\section*{Cell sigma required by an array yield target}

\subsection*{Premises and conventions}

A chip contains $N\ge 1$ cells. Cell $i$ has a margin $M_i$, a real quantity such as a timing slack, whose value varies at random from cell to cell and from chip to chip. We seek the number of standard deviations by which the mean margin must lie above zero if a prescribed fraction of the chips is to work. Four premises define the problem.

\begin{description}
\item[P1, one-sided failure.] Cell $i$ works when $M_i\ge 0$ and fails when $M_i<0$. The margin has no upper limit.
\item[P2, identical Gaussian margins.] Every $M_i$ is Gaussian, tails included, with the same mean $\mu$ and the same standard deviation $\sigma>0$.
\item[P3, independence.] The margins $M_1,\dots,M_N$ are mutually independent.
\item[P4, no repair.] The chip works when all $N$ cells work and fails otherwise. It has no spare cells, no error correction and no other cause of failure.
\end{description}

The yield $Y_{\mathrm{chip}}$ is the probability that a chip works. The target is a number $Y$ with $0<Y<1$, and it is met when $Y_{\mathrm{chip}}\ge Y$. The \emph{cell sigma} is the mean margin measured in standard deviations,
\begin{equation}
z=\frac{\mu}{\sigma},
\label{eq:z}
\end{equation}
and is a pure number. A star marks the value of a quantity at which the target is just met.

The standard normal density, its distribution function and its upper tail are
\begin{equation}
\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\varphi(u)\,du,\qquad
Q(z)=\int_{z}^{\infty}\varphi(u)\,du .
\label{eq:defs}
\end{equation}
Because $\varphi$ is even and has unit area,
\begin{equation}
Q(z)=1-\Phi(z)=\Phi(-z)=\tfrac12\,\mathrm{erfc}\!\left(z/\sqrt2\right),
\label{eq:sym}
\end{equation}
where the last form follows from the substitution $u=\sqrt2\,t$. Because $\varphi$ is positive, $\Phi$ rises continuously and strictly from 0 to 1 and has an inverse $\Phi^{-1}$ on the interval $(0,1)$. The tail $Q$ falls strictly from 1 to 0.

\subsection*{Step 1. The failure probability of one cell}

\begin{quote}
\textbf{Predict.} Suppose that $\mu$ and $\sigma$ are both doubled. Does the probability that a cell fails go up, go down or stay the same?
\end{quote}

By P1 the failure probability $p$ is the probability of a negative margin, and by P2 this is an integral over a Gaussian density:
\begin{equation}
p=\int_{-\infty}^{0}\frac{1}{\sigma\sqrt{2\pi}}
\exp\!\left[-\frac{(m-\mu)^2}{2\sigma^2}\right]dm .
\label{eq:pint}
\end{equation}
Substitute $u=(m-\mu)/\sigma$. Then $dm=\sigma\,du$ cancels the $\sigma$ in the prefactor, and the upper limit $m=0$ becomes $u=-\mu/\sigma=-z$. With \eqref{eq:sym},
\begin{equation}
p=\int_{-\infty}^{-z}\varphi(u)\,du=\Phi(-z)=Q(z).
\label{eq:pcell}
\end{equation}
The mean and the standard deviation enter through their ratio, so doubling both leaves $p$ unchanged. One tail is counted, with no factor of 2, because under P1 a large positive margin is no failure.

\subsection*{Step 2. From the cell to the chip}

\begin{quote}
\textbf{Predict.} Which expression is the yield: $1-Np$, $(1-p)^N$ or $1-p^N$? Name the premises that your choice needs.
\end{quote}

By P4 the event that the chip works is the intersection of the $N$ events $M_i\ge 0$. By P3 the probability of this intersection is the product of the separate probabilities. By P2 and Step 1 each factor equals $1-p$. Hence
\begin{equation}
Y_{\mathrm{chip}}=\prod_{i=1}^{N}\Pr(M_i\ge 0)=(1-p)^N=\left[1-Q(z)\right]^N .
\label{eq:yield}
\end{equation}

The other two candidates describe other quantities. Since $p^N$ is the probability that all cells fail, $1-p^N$ is the probability that at least one works. To interpret $Np$, assign to each cell a variable that is 1 if it fails and 0 otherwise. Each variable has mean $p$, so their sum has mean $Np$: this is the expected number of failing cells per chip.

\subsection*{Step 3. The failure budget of a cell}

\begin{quote}
\textbf{Predict.} Solve $Y_{\mathrm{chip}}\ge Y$ for $p$. When $N$ is large, by what factor does the allowed $p$ change if $N$ is doubled?
\end{quote}

The $N$th root is increasing on the positive numbers, so $(1-p)^N\ge Y$ is equivalent to $1-p\ge Y^{1/N}$. The target is therefore equivalent to
\begin{equation}
p\le p_*=1-Y^{1/N}.
\label{eq:pstar}
\end{equation}
To expose the dependence on $N$, define the positive numbers
\begin{equation}
\lambda=-\ln Y,\qquad x=\frac{\lambda}{N}.
\label{eq:lambda}
\end{equation}
Then $Y^{1/N}=e^{-x}$, and the budget can be written as an integral,
\begin{equation}
p_*=1-e^{-x}=\int_0^x e^{-t}\,dt .
\label{eq:px}
\end{equation}
For $t>0$ the integrand is below 1. It is above $1-t$, because a strictly convex function lies above its tangent, here the tangent at $t=0$. Integrating both inequalities from 0 to $x$ gives
\begin{equation}
x-\frac{x^2}{2}<p_*<x .
\label{eq:pbounds}
\end{equation}
Subtracting each member from $x$ and dividing by $x$ yields an approximation together with a bound on its error:
\begin{equation}
p_*\approx x=\frac{-\ln Y}{N},\qquad
0<\frac{x-p_*}{x}<\frac{x}{2}.
\label{eq:papprox}
\end{equation}
At fixed $Y$ the bound $x/2$ tends to zero as $N$ grows, so in that limit doubling $N$ halves the budget. In the same limit $Np_*$ tends to $\lambda$. By Step 2, $\lambda$ is thus the limiting mean number of failing cells per chip that the target allows.

\subsection*{Step 4. The required cell sigma}

\begin{quote}
\textbf{Predict.} Combine the budget with Step 1. Does the upper limit on $p$ become an upper or a lower limit on $z$, and what sign stands in front of $\Phi^{-1}$?
\end{quote}

With \eqref{eq:pcell}, condition \eqref{eq:pstar} reads $\Phi(-z)\le p_*$. The function $\Phi^{-1}$ is increasing, so applying it keeps the direction of the inequality: $-z\le\Phi^{-1}(p_*)$. Multiplying by $-1$ reverses the direction and gives the central result,
\begin{equation}
\boxed{\,z\ge z_*=-\Phi^{-1}(p_*)=-\Phi^{-1}\!\left(1-Y^{1/N}\right).\,}
\label{eq:zstar}
\end{equation}
Under P1 to P4 this condition is necessary and sufficient for every $N\ge1$ and every $0<Y<1$, because each step leading to it is an equivalence. Equivalently, $z_*$ is the root of
\begin{equation}
Q(z_*)=p_* ,
\label{eq:root}
\end{equation}
and this root is unique because $Q$ falls strictly. By \eqref{eq:z}, the mean margin must satisfy $\mu\ge z_*\sigma$.

Since $Q(0)=1/2$, the root is positive when $p_*<1/2$, that is, when $Y>2^{-N}$. The remaining steps take this condition as a further premise.

\subsection*{Step 5. Bounds on the Gaussian tail}

\begin{quote}
\textbf{Predict.} The density obeys $\varphi'(u)=-u\varphi(u)$. Use this to integrate $Q(z)$ by parts for $z>0$. What is the boundary term, and does $Q(z)$ lie above or below it?
\end{quote}

Write $\varphi(u)=-\varphi'(u)/u$, which is allowed because $u\ge z>0$ throughout the integral. Integration by parts gives
\begin{equation}
Q(z)=\left[-\frac{\varphi(u)}{u}\right]_{z}^{\infty}
-\int_z^\infty\frac{\varphi(u)}{u^2}\,du
=\frac{\varphi(z)}{z}-\int_z^\infty\frac{\varphi(u)}{u^2}\,du .
\label{eq:parts}
\end{equation}
The remaining integral is positive, so $Q(z)$ lies below the boundary term $\varphi(z)/z$. That integral is also smaller than $Q(z)/z^2$, because $1/u^2<1/z^2$ for $u>z$. Hence $Q(z)>\varphi(z)/z-Q(z)/z^2$, which rearranges to $Q(z)\,(1+1/z^2)>\varphi(z)/z$. Defining $\theta(z)$ as the ratio of the tail to the boundary term, we collect both bounds in
\begin{equation}
Q(z)=\theta(z)\,\frac{\varphi(z)}{z},\qquad
\frac{z^2}{1+z^2}<\theta(z)<1 .
\label{eq:theta}
\end{equation}
The lower bound tends to 1 as $z\to\infty$, so $\theta(z)\to1$ in that limit.

\subsection*{Step 6. Growth with the number of cells}

\begin{quote}
\textbf{Predict.} The budget falls as $1/N$, and the tail contains the factor $e^{-z^2/2}$. At fixed $Y$, does $z_*$ grow like $\sqrt N$, like $\ln N$ or like $\sqrt{\ln N}$? With what coefficient?
\end{quote}

Define $L=-\ln p_*$. Inserting \eqref{eq:theta} into \eqref{eq:root} gives
\begin{equation}
e^{-L}=\frac{\theta(z_*)}{z_*\sqrt{2\pi}}\;e^{-z_*^2/2}.
\label{eq:expL}
\end{equation}
Take the logarithm of both sides, multiply by 2 and move $z_*^2$ to the left:
\begin{equation}
z_*^2=2L-\ln\!\left(2\pi z_*^2\right)+2\ln\theta(z_*).
\label{eq:master}
\end{equation}
Now let $N\to\infty$ at fixed $Y$. By \eqref{eq:pbounds}, $p_*\to0$. Since $Q$ is positive and decreasing, \eqref{eq:root} then forces $z_*\to\infty$. Divide \eqref{eq:master} by $z_*^2$. The term $\ln(2\pi z_*^2)/z_*^2$ tends to zero because a logarithm grows more slowly than its argument, and the term containing $\theta$ tends to zero because $\theta\to1$. What remains is
\begin{equation}
\frac{2L}{z_*^2}\longrightarrow 1 .
\label{eq:ratio}
\end{equation}

To relate $L$ to $N$, write $p_*=(\lambda/N)(p_*/x)$ and take the logarithm:
\begin{equation}
L=\ln N-\ln\lambda+\delta,\qquad \delta=\ln\frac{x}{p_*}.
\label{eq:L}
\end{equation}
For $x<2$, the bounds \eqref{eq:pbounds} give $0<\delta<-\ln(1-x/2)$, so $\delta\to0$. The term $\ln\lambda$ is constant, and therefore $L/\ln N\to1$. Combining this with \eqref{eq:ratio} and taking the positive square root, we obtain
\begin{equation}
\frac{z_*}{z_0}\longrightarrow1,\qquad z_0=\sqrt{2\ln N}
\qquad(N\to\infty,\ Y\ \text{fixed}).
\label{eq:z0}
\end{equation}
The required cell sigma grows as the square root of the logarithm of the cell count, with the same leading coefficient for every fixed target.

\subsection*{Step 7. Restoring the yield target}

\begin{quote}
\textbf{Predict.} The target $Y$ does not appear in $z_0$. Can $z_0$ serve as an upper bound on $z_*$ for all $N$ and $Y$? Can it serve as a lower bound?
\end{quote}

Return to \eqref{eq:master} and split its first logarithm as $\ln(2\pi z_*^2)=\ln(4\pi L)+\ln[z_*^2/(2L)]$. This gives
\begin{equation}
z_*^2=2L-\ln(4\pi L)+\varepsilon,\qquad
\varepsilon=2\ln\theta(z_*)-\ln\frac{z_*^2}{2L}.
\label{eq:eps}
\end{equation}
Both parts of $\varepsilon$ tend to zero as $N\to\infty$ at fixed $Y$, the first by \eqref{eq:theta} and the second by \eqref{eq:ratio}. Dropping $\varepsilon$ defines an explicit estimate that retains the target through $L$:
\begin{equation}
z_1=\sqrt{2L-\ln(4\pi L)} .
\label{eq:z1}
\end{equation}
We take $L\ge2$ here; the radicand is positive at $L=2$, and its derivative $2-1/L$ is positive from there on. Since $z_*-z_1=\varepsilon/(z_*+z_1)$, the error of $z_1$ tends to zero in the same limit.

To compare $z_*$ with $z_0$, insert \eqref{eq:L} into the term $2L$ of \eqref{eq:eps} and subtract $z_0^2=2\ln N$:
\begin{equation}
z_*^2-z_0^2=-2\ln\lambda-\ln(4\pi L)+2\delta+\varepsilon .
\label{eq:gap}
\end{equation}
At fixed $Y$ and growing $N$, the term $-\ln(4\pi L)$ falls without limit while the others stay bounded, so $z_0$ eventually exceeds $z_*$. At fixed $N$ and $Y\to1$, the budget $p_*$ tends to zero and $z_*$ grows without limit while $z_0$ stays fixed, so $z_*$ eventually exceeds $z_0$. Thus $z_0$ is neither an upper nor a lower bound over all $N$ and $Y$.

\subsection*{Step 8. The cost of ten times as many cells}

\begin{quote}
\textbf{Predict.} If $z_*^2$ equalled $2\ln N$, a tenfold increase of $N$ would add $2\ln10$ to it. Is the true increase larger or smaller than that?
\end{quote}

By \eqref{eq:sym}, \eqref{eq:px} and \eqref{eq:root}, the required sigma satisfies $\Phi(z_*)=e^{-x}$. This relation defines $z_*$ for real positive $N$ as well, so we may differentiate it with respect to $\ln N$ at fixed $Y$. From \eqref{eq:lambda}, $dx/d\ln N=-x$, and the chain rule gives
\begin{equation}
\varphi(z_*)\,\frac{dz_*}{d\ln N}=x\,e^{-x}.
\label{eq:chain}
\end{equation}
Equation \eqref{eq:theta} supplies $\varphi(z_*)=z_*(1-e^{-x})/\theta(z_*)$. Substituting this and using $d(z_*^2)=2z_*\,dz_*$, we find
\begin{equation}
\frac{d(z_*^2)}{d\ln N}=2\,\theta(z_*)\,\frac{x}{e^{x}-1}.
\label{eq:slope}
\end{equation}
The factor $\theta$ lies between 0 and 1. So does the last factor, because $e^x-1>x>0$. The slope therefore lies between 0 and 2.

Let $z_{10}$ be the required sigma for $10N$ cells at the same target. Integrating the slope over an interval of length $\ln10$ gives $0<z_{10}^2-z_*^2<2\ln10$, so the true increase is the smaller one. Dividing by $z_{10}+z_*$, which exceeds $2z_*$, gives
\begin{equation}
0<z_{10}-z_*<\frac{\ln10}{z_*}.
\label{eq:decade}
\end{equation}
Since $N$ and $Y$ enter $z_*$ through the single combination $x=\lambda/N$, dividing $\lambda$ by ten at fixed $N$ requires the same increase.

\subsection*{Numerical illustration: one million flip-flops}

Take a model logic chip with $N=1000000$ flip-flops and a yield target $Y=0.99$. The margin of a flip-flop is its hold slack: the time for which its input stays stable after the clock edge, minus the time for which it must stay stable. The slacks are assumed to obey P1 to P4, with an assumed standard deviation $\sigma=4$~ps. The results below belong to this model.

\begin{quote}
\textbf{Predict.} Estimate the failure budget from \eqref{eq:papprox}. Then use the first two terms of \eqref{eq:gap} to decide whether a design with $z=\sqrt{2\ln N}$ meets the target.
\end{quote}

Equations \eqref{eq:lambda} and \eqref{eq:px} give
\begin{equation}
\lambda=0.01005,\qquad p_*=1.005 \times 10^{-8}.
\label{eq:numbudget}
\end{equation}
By \eqref{eq:papprox}, the estimate $x=\lambda/N$ exceeds this budget by a fraction of $x$ smaller than $x/2=5.03 \times 10^{-9}$. Solving \eqref{eq:root} numerically gives
\begin{equation}
z_*=5.611.
\label{eq:numz}
\end{equation}

For the explicit estimates we need $L=18.42$. In \eqref{eq:gap} the term $-2\ln\lambda=9.20$ outweighs $\ln(4\pi L)=5.44$, and the remainder is $2\delta+\varepsilon=0.098$. Hence $z_0$ is too small for this target. The table gives, for each choice of cell sigma, the expected number of failing flip-flops per chip and the yield from \eqref{eq:yield}.

\begin{center}
\begin{tabular}{lccc}
\hline
Choice & $z$ & $NQ(z)$ & $Y_{\mathrm{chip}}$ \\
\hline
Required value $z_*$ & $5.611$ & $0.0101$ & $0.9900$ \\
Refined estimate $z_1$ & $5.602$ & $0.0106$ & $0.9895$ \\
Leading estimate $z_0$ & $5.257$ & $0.0734$ & $0.9292$ \\
\hline
\end{tabular}
\end{center}

The refined estimate falls short of $z_*$ by $0.0087$. The leading estimate falls short by $6.3$ percent of $z_*$, and a design based on it loses $7.1$ times the allowed fraction $1-Y$ of the chips. Ten times as many flip-flops would require $z_{10}=5.997$, an increase of $0.386$, which is below the bound $0.410$ from \eqref{eq:decade}.

How well do the two estimates follow the required cell sigma at other cell counts? The plot shows $z_*$, $z_1$ and $z_0$ against $N$ at $Y=0.99$: the required value rises by less with each decade of $N$, and $z_1$ nearly coincides with it, while $z_0$ is too small over the whole range shown. The same $z_0$ lies above the curve of $z_*$ for the looser target $Y=1/2$, so an estimate that ignores the target can err in either direction.

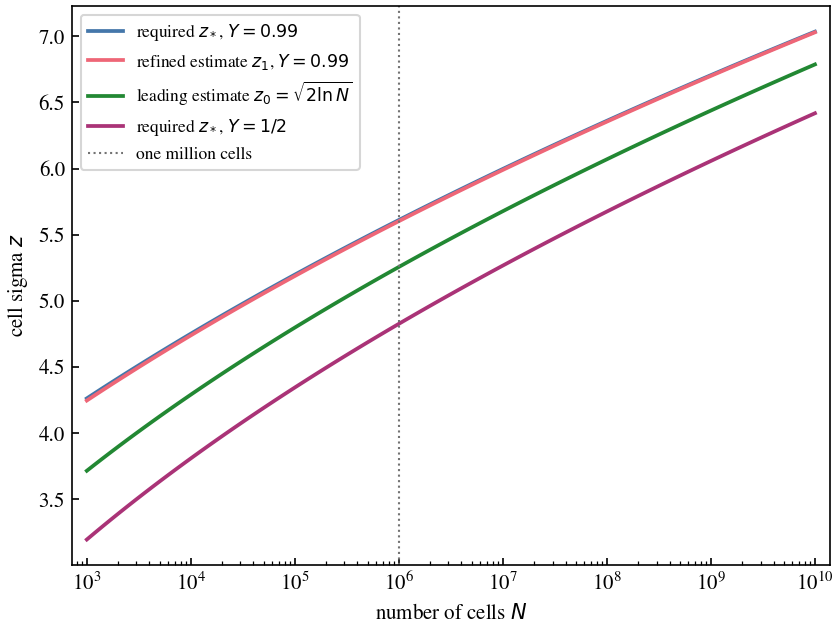

For the chip with one million flip-flops, the target is met when the mean hold slack satisfies
\begin{equation}
\mu\ge z_*\sigma\approx 22.44\ \mathrm{ps},
\label{eq:nummu}
\end{equation}
that is, when it lies at least $z_*\approx 5.611$ standard deviations above zero.